THE GAUSS–KUMMER QUADRATIC TRANSFORMATION: COMMENTS IN THE MARGIN

Result. If 2b is not 0, −1, −2, …, then for |z| < 1

F(a, b; 2b; 4z/(1+z)²) = (1+z)^(2a) F(a, a−b+½; b+½; z²).   (1)

Conventions. F(a, b; c; x) is the sum over n ≥ 0 of (a)ₙ(b)ₙ xⁿ/((c)ₙ n!) for |x| < 1, with (a)ₙ = a(a+1)…(a+n−1) and (a)₀ = 1. Elsewhere F is its analytic continuation to the plane cut along [1, ∞). Powers have their principal values. The parameters a and b may be complex.

[1] At "2b is not 0, −1, −2, …"

This one condition serves both sides. The left side needs 2b ≠ −n for n = 0, 1, 2, …. The right side needs b+½ ≠ −n, that is, 2b ≠ −(2n+1), which is already contained in the first requirement.

[2] At "for |z| < 1"

Write w = 4z/(1+z)². The size of w is not bounded by 1 in the disc, so the series on the left may diverge there. What has to be shown is that w stays off the cut. Since (1+z)² − 4z = (1−z)²,

1 − w = q²,  q = (1−z)/(1+z).   (2)

Multiplying numerator and denominator of q by the conjugate of 1+z gives

Re q = (1 − |z|²)/|1+z|² > 0.

Thus the argument of q lies strictly between −π/2 and π/2, and q² is neither zero nor a negative number. Hence w is never in [1, ∞), and F(a, b; 2b; w) is holomorphic in the whole disc |z| < 1. The factor (1+z)^(2a) is holomorphic and non-zero there, because Re(1+z) > 0.

It follows that

G(z) = (1+z)^(−2a) F(a, b; 2b; w)   (3)

is holomorphic for |z| < 1, with G(0) = 1. Its Taylor series therefore converges in the whole disc. To prove (1) it is enough to find the Taylor coefficients of G.

[3] At "change the variable in the differential equation"

The function y(w) = F(a, b; 2b; w) obeys

w(1−w) y″ + [2b − (a+b+1)w] y′ − ab y = 0.   (4)

Let Y(z) = y(w(z)). The derivatives of the map are

w′ = 4(1−z)/(1+z)³,  w″ = −8(2−z)/(1+z)⁴.

In the disc w′ ≠ 0, so the chain rule can be solved for the derivatives of y:

y′ = Y′/w′,  y″ = [Y″ − (w″/w′) Y′]/(w′)².

Two combinations are needed:

w(1−w)/(w′)² = z(1+z)²/4,  w″/w′ = −2(2−z)/(1−z²).

Insert these in (4) and multiply by 4/(1+z)². The coefficient of Y″ becomes z. The coefficient of Y′ becomes a fraction with denominator 1−z² and numerator

2z(2−z) + 2b(1+z)² − 4(a+b+1)z = 2b − 4az + (2b−2)z².

The terms 4z and 4bz have cancelled. A further multiplication by 1−z² gives

z(1−z²)Y″ + [2b − 4az + (2b−2)z²]Y′ − 4ab[(1−z)/(1+z)]Y = 0.   (5)

[4] At "remove the factor (1+z)^(2a)"

Put Y = (1+z)^(2a) G. Then

Y′ = (1+z)^(2a) [G′ + 2aG/(1+z)],
Y″ = (1+z)^(2a) [G″ + 4aG′/(1+z) + 2a(2a−1)G/(1+z)²].

After division of (5) by (1+z)^(2a), the coefficient of G′ is

4az(1−z) + 2b − 4az + (2b−2)z² = 2b − (4a−2b+2)z².

The term linear in z has gone. The coefficient of G is 2a/(1+z) times

(2a−1)z(1−z) + 2b − 4az + (2b−2)z² − 2b(1−z).

Here the constants cancel. The coefficient of z is 2a−1−4a+2b = 2b−2a−1, and that of z² is −2a+1+2b−2 = 2b−2a−1. The expression is therefore (2b−2a−1)z(1+z), and the denominator 1+z cancels as well. The result is

z(1−z²)G″ + [2b − (4a−2b+2)z²]G′ − 2a(2a−2b+1)zG = 0.   (6)

[5] At "the solution regular at the origin"

Let G = Σ gₙzⁿ with g₀ = 1. The constant term of (6) is 2b g₁ = 0, so g₁ = 0 because b ≠ 0. The coefficient of z^(j+1), for j ≥ 0, gives

(j+2)(j+1+2b) g_(j+2) = [j(j−1) + (4a−2b+2)j + 2a(2a−2b+1)] g_j.

The bracket factorises:

(j+2)(j+1+2b) g_(j+2) = (j+2a)(j+2a−2b+1) g_j.   (7)

The factor on the left is non-zero for every j ≥ 0, by the condition on 2b. Two conclusions follow. First, g₁ = 0 forces every odd coefficient to vanish. Second, setting j = 2n and cancelling a factor 4 gives

g_(2n+2)/g_(2n) = (n+a)(n+a−b+½)/[(n+1)(n+b+½)]

as long as g_(2n) ≠ 0; once a coefficient vanishes, (7) makes all later ones vanish. This is the term ratio of F(a, a−b+½; b+½; z²), whose first term is also 1. Hence G equals that function near z = 0, and by comment [2] throughout |z| < 1. Multiplication by (1+z)^(2a) proves (1). ∎

No second solution of (4) has to be excluded by a separate argument: holomorphy and G(0) = 1 fix all coefficients.

[6] At "a function of z²"

The evenness of G has a meaning in the variable w. Changing z to −z changes w to −4z/(1−z)² = w/(w−1). The equality G(z) = G(−z) then reads

F(a, b; 2b; w) = [(1+z)/(1−z)]^(2a) F(a, b; 2b; w/(w−1)).

By (2) and the bound on the argument of q, the prefactor is (1−w)^(−a) with its principal value. This is Pfaff's transformation for c = 2b.

[7] At "when does such a transformation exist?"

The exponent differences of the hypergeometric equation are 1−c at 0, c−a−b at 1 and a−b at ∞, each up to sign. Call an equation with three regular singular points a Riemann equation. A quadratic transformation exists if one difference is ½, or if two are equal up to sign. Here it means a relation between two Riemann equations by a rational map of degree 2 and power factors.

Suppose the differences are ½, λ, μ. Place the first two points at t = 0 and t = ∞, and set t = u². After removal of a power of t, a basis near t = 0 is f₁(t), t^½ f₂(t), with f₁(0) and f₂(0) non-zero. In u it becomes f₁(u²), u f₂(u²). Both functions are holomorphic, and their Wronskian at u = 0 is f₁(0)f₂(0) ≠ 0, so u = 0 is an ordinary point. At infinity λ doubles. The third point has two preimages, each with difference μ. The lifted equation is a Riemann equation with differences 2λ, μ, μ.

Conversely, let the differences ν, μ, μ be given. Lift an equation with differences ½, ν/2, μ in this way. A Möbius map puts its three points in the required places, and power factors match the exponents. A Riemann equation is determined by its singular points and exponents, so the lift is the given equation.

For c = 2b the differences are 1−2b, b−a, a−b, and the last two agree up to sign. The equation below it has differences ½, ½−b, a−b. Lifting that equation with branch points at the first and third places instead gives 2(a−b), ½−b, ½−b. These are, up to sign, the differences of the right side of (1). The common variable below both is

t = w²/(1−w) = 16s/(1−s)²,  s = z².

[8] At "a = b = ½ gives Landen's transformation"

For 0 ≤ k < 1 let K(k) = ∫ dθ/√(1−k² sin²θ), taken from 0 to π/2. The argument of K is the modulus k, not k². The binomial series converges uniformly in θ, and the integral of sin²ⁿθ over this interval is (π/2)(½)ₙ/n!. Therefore

K(k) = (π/2) F(½, ½; 1; k²).

With z = k, (1) becomes

K(2√k/(1+k)) = (1+k) K(k).   (8)

The square root appears because 4k/(1+k)² is the square of the new modulus.

[9] At "Fourier coefficients of 1/|r − r′|"

Take two concentric circles in one plane, with radii r < R, and let φ be the angle between the two position vectors. With k = r/R,

|r − r′|² = R²(1 − k e^(iφ))(1 − k e^(−iφ)).

Define Vₘ by 1/|r − r′| = Σ Vₘ e^(imφ), summed over all integers m. Symmetry in φ gives V₋ₘ = Vₘ, so let m ≥ 0. Both binomial series for the power −½ converge absolutely. Collecting the terms with e^(imφ) gives

Vₘ = (1/R) Σ (½)ₙ₊ₘ(½)ₙ k^(2n+m)/((n+m)! n!),  n ≥ 0.

Use (½)ₙ₊ₘ = (½)ₘ(m+½)ₙ and (n+m)! = m!(m+1)ₙ:

Vₘ = [(½)ₘ/m!] (kᵐ/R) F(½, m+½; m+1; k²).   (9)

This is the right side of (1) with a = b = m+½, apart from its prefactor. Hence

Vₘ = [(½)ₘ/m!] (rR)ᵐ/(r+R)^(2m+1) F(m+½, m+½; 2m+1; 4rR/(r+R)²).   (10)

Formula (9) distinguishes the inner from the outer radius, whereas (10) is symmetric in them. For m = 0 the two forms are the two sides of (8), divided by (π/2)(r+R).

[10] A numerical case: two circles in a GaAs quantum ring

Model. One electron moves on each circle, with angular wave functions e^(ilφ)/√(2π). The assumed radii are r = 20 nm and R = 30 nm. The interaction is screened by a uniform static dielectric constant ε = 12.87 (GaAs at 300 K; compiled value, Rakita 2019). The direct matrix element in which one electron gains m units of angular momentum ħ and the other loses m is

Uₘ = e² Vₘ/(4πε₀ε),

because the two angular integrals select the coefficient Vₘ.

The radius ratio is k = 0.667. The argument in (9) is k² = 0.444, and that in (10) is 4k/(1+k)² = 0.960. Both formulas give

m = 0:  U₀ = 4.30 meV
m = 1:  U₁ = 1.54 meV
m = 2:  U₂ = 0.788 meV

These energies belong to the model with its assumed radii.

The transformation also changes the work of summation. In F(½, ½; 1; x) the ratio of term n+1 to term n is x[(n+½)/(n+1)]² < x. For 0 < x < 1 the remainder is therefore smaller than the first omitted term divided by 1−x. All terms are positive, so a partial sum lies below the full value. With six terms, (9) falls short of U₀ by 0.056 %, and (10) by 18 %. For these radii the passage from the left side of (1) to the right side reduces the truncation error at equal length.

Six terms of (9) fall short of U₀ by less than six terms of (10) at every inner radius shown. The relative shortfall is plotted on a logarithmic scale against r, with R = 30 nm held fixed. Both errors grow as r approaches R, and the advantage of (9), measured by their ratio, shrinks.

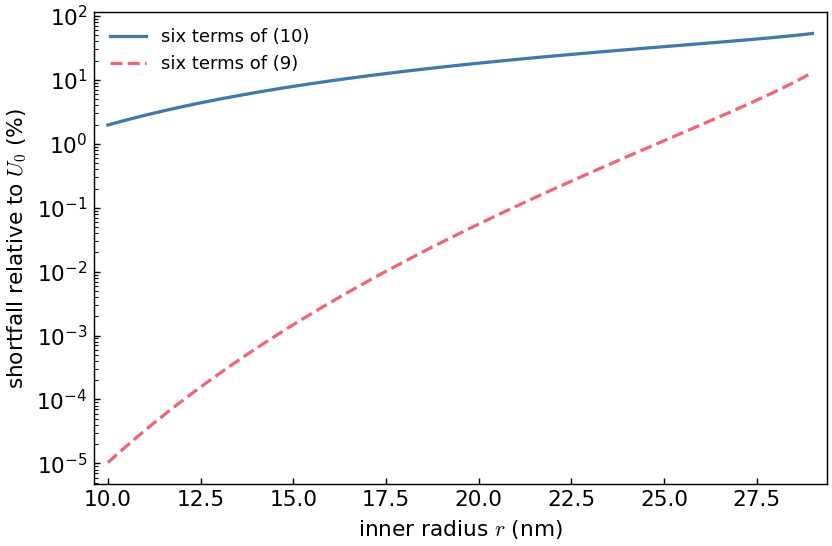

